\section*{Lamellar swelling by homopolymer at the domain centre}

\subsection*{Problem (marks in brackets)}

A symmetric PS-$b$-PMMA diblock forms lamellae. PS homopolymer is added to the PS domains and makes up a fraction $\phi_H=0.2$ of the total volume of the blend. Treat the material as the following incompressible model.

\begin{itemize}
\item The blend is a set of identical columns normal to the lamellae. One period of a column is a stack of cells of equal volume $v$, cross-section $a$ and height $b=v/a$. A PS block (S) fills one cell, a PMMA block (M) fills one cell, and homopolymer (H) fills the cells added to them.
\item Each S--M contact holds one diblock junction, so $a$ is the area per junction. It costs the free energy $\gamma a$. Contacts between S and H, between S and S, and between M and M cost nothing.
\item A block whose ends are a distance $h$ apart along the column costs $\tfrac12 kh^2$, with $k=3k_BT/R_0^2$ and $R_0$ the root-mean-square end-to-end distance of the free block. A block spans the full height of the region it occupies.
\item The free energy $G_H$ of the homopolymer depends on its amount but not on $a$.
\end{itemize}

The assumed parameters are $v=40\,\mathrm{nm^3}$, $R_0=10\,\mathrm{nm}$, $\gamma=0.0015\,\mathrm{J\,m^{-2}}$ and $T=450\,\mathrm{K}$. They are the same with and without homopolymer. All lengths and areas below are therefore results of the model.

\begin{enumerate}
\item[(a)] Find the smallest stack for the neat diblock, its equilibrium area per junction $a_0$ and its period $D_0$. \hfill [6]
\item[(b)] Place the homopolymer at the centre of the PS domain and find the new period $D$. \hfill [5]
\item[(c)] Derive the general relation between $D$, $D_0$ and $\phi_H$, and compare it with (b). \hfill [5]
\item[(d)] Spread the same homopolymer evenly through the PS domain, so that the S blocks span the whole domain. Find the period. \hfill [4]
\end{enumerate}

\subsection*{Solution}

\textbf{(a) Neat diblock.} A period contains one PS domain and one PMMA domain, hence two S--M contacts and two junctions. Two diblocks need two S cells and two M cells, so the smallest stack has four cells:
\begin{equation}
\text{M\,S\,S\,M},\qquad D_0=4b=\frac{4v}{a_0}.
\end{equation}
Every block spans one cell height. The free energy of one period of a column is
\begin{equation}
F(a)=2\gamma a+4\cdot\frac{k}{2}\left(\frac{v}{a}\right)^2
=2\gamma a+\frac{2kv^2}{a^2}.
\end{equation}
The numbers of molecules are fixed, so the total number of column periods is fixed too, and equilibrium is the minimum of $F$ over $a$:
\begin{equation}
\frac{dF}{da}=2\gamma-\frac{4kv^2}{a^3}=0
\quad\Longrightarrow\quad
a_0=\left(\frac{2kv^2}{\gamma}\right)^{1/3}.
\end{equation}
Since $d^2F/da^2=12kv^2/a^4>0$ for all $a>0$, this is the one minimum. The period follows as
\begin{equation}
D_0=\frac{4v}{a_0}=4\left(\frac{\gamma v}{2k}\right)^{1/3}.
\end{equation}
With $k=0.0300\,k_BT\,\mathrm{nm^{-2}}$ the values are $a_0=7.35\,\mathrm{nm^2}$ and $D_0=21.8\,\mathrm{nm}$.

\emph{Marks: stack 1, free energy 2, minimum 2, values 1.}

\medskip
\textbf{(b) Homopolymer at the centre.} One H cell among five cells gives $\phi_H=1/5$, the required composition. The stack is
\begin{equation}
\text{M\,S\,H\,S\,M},\qquad D=5b=\frac{5v}{a}.
\end{equation}
The H cell separates the two S blocks but does not lengthen them. All four blocks still span one cell height, and the number of S--M contacts is still two. Hence
\begin{equation}
F_{\mathrm{loc}}(a)=2\gamma a+\frac{2kv^2}{a^2}+G_H .
\end{equation}
The added constant does not move the minimum, so $a=a_0$. The unchanged area per junction is thus a result of this model. The period is
\begin{equation}
D=\frac{5v}{a_0}=\frac54\,D_0=27.2\,\mathrm{nm}.
\end{equation}
The PMMA domain keeps its thickness $2b$, while the PS domain grows from $2b$ to $3b$.

\emph{Marks: stack 1, free energy 2, unchanged area 1, period 1.}

\medskip
\textbf{(c) General relation.} Let $n$ diblocks, each of volume $v_c$, form lamellae of total volume $\Omega$ and period $D$. Volumes add, so
\begin{equation}
\Omega=\frac{n v_c}{1-\phi_H}.
\end{equation}
Each period has two interfaces, so the total interfacial area is $2\Omega/D$. Each junction takes the area $a$ on one interface, so this area is also $na$. Equating the two gives
\begin{equation}
D=\frac{2\Omega}{na}=\frac{2v_c}{a\,(1-\phi_H)} .
\end{equation}
For the neat diblock $D_0=2v_c/a_0$, and division yields
\begin{equation}
\frac{D}{D_0}=\frac{a_0}{a}\,\frac{1}{1-\phi_H}
\qquad\text{and, for } a=a_0,\qquad
D=\frac{D_0}{1-\phi_H}.
\end{equation}
With $\phi_H=1/5$ the factor is $5/4$, equal to the result of (b).

The agreement holds in the model for every $0\le\phi_H<1$ if the central layer may have any thickness. The column then has the volume $aD=4v/(1-\phi_H)$, and each block spans $v/a=(1-\phi_H)D/4$. With $L=(1-\phi_H)D$ the free energy becomes
\begin{equation}
F_{\mathrm{loc}}=\frac{8\gamma v}{L}+\frac{kL^2}{8}+G_H .
\end{equation}
Apart from the constant $G_H$, composition enters through $L$ alone. The minimum lies at $L=4\,[\gamma v/(2k)]^{1/3}=D_0$, which is $D=D_0/(1-\phi_H)$.

The fraction in this formula refers to the whole blend. Within the PS domain the homopolymer fraction is $1/3$, and inserting that value would give the wrong factor $3/2$.

\emph{Marks: volume balance 1, area balance 2, ratio 1, comparison 1.}

\medskip
\textbf{(d) Homopolymer spread through the PS domain.} The PS domain still has the thickness $3b$, but now each of its two S blocks spans $3b/2$. The M blocks span $b$ as before. The free energy is
\begin{equation}
F_{\mathrm{mix}}(a)=2\gamma a+\frac{k}{2}\left(\frac{v}{a}\right)^2
\left[2+2\left(\frac32\right)^2\right]+G_H
=2\gamma a+\frac{13}{4}\,\frac{kv^2}{a^2}+G_H .
\end{equation}
Setting the derivative to zero gives
\begin{equation}
a_{\mathrm{mix}}^3=\frac{13}{4}\,\frac{kv^2}{\gamma}
\quad\Longrightarrow\quad
\frac{a_{\mathrm{mix}}}{a_0}=\left(\frac{13}{8}\right)^{1/3}=1.18.
\end{equation}
The general ratio from (c), with this larger area, yields
\begin{equation}
\frac{D_{\mathrm{mix}}}{D_0}=\frac54\left(\frac{8}{13}\right)^{1/3}=1.06,
\qquad D_{\mathrm{mix}}=23.1\,\mathrm{nm}.
\end{equation}
The extra stretching of the S blocks spreads the junctions apart, which cancels part of the swelling.

\emph{Marks: free energy 2, area 1, period 1.}

\medskip
The three states compare as follows.

\begin{center}
\begin{tabular}{lcccc}
\hline
State & $a$ ($\mathrm{nm^2}$) & PMMA domain (nm) & PS domain (nm) & Period (nm)\\
\hline
Neat & 7.35 & 10.9 & 10.9 & 21.8\\
H at the centre & 7.35 & 10.9 & 16.3 & 27.2\\
H spread evenly & 8.65 & 9.25 & 13.9 & 23.1\\
\hline
\end{tabular}
\end{center}

The volume balance holds in all three rows. The law $D=D_0/(1-\phi_H)$ also needs $a=a_0$, which the central layer provides and the evenly spread homopolymer does not.

The two periods start together at $D_0$ and separate steadily as homopolymer is added, with the central layer always giving the larger swelling. The curves show the equilibrium period against $\phi_H$ at fixed $v=40\,\mathrm{nm^3}$, $R_0=10\,\mathrm{nm}$, $\gamma=0.0015\,\mathrm{J\,m^{-2}}$ and $T=450\,\mathrm{K}$, and the vertical line marks the blend of the problem. For the evenly spread homopolymer, the PS domain takes up all the added volume, so each S block spans $b(1+\phi_H)/(1-\phi_H)$, which is the $3b/2$ of (d) at $\phi_H=1/5$.

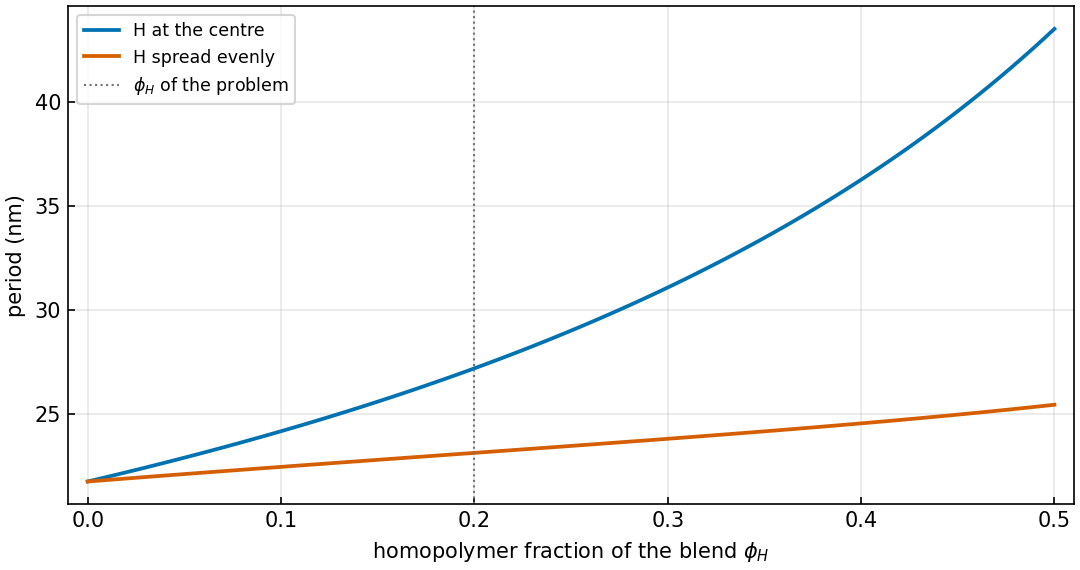

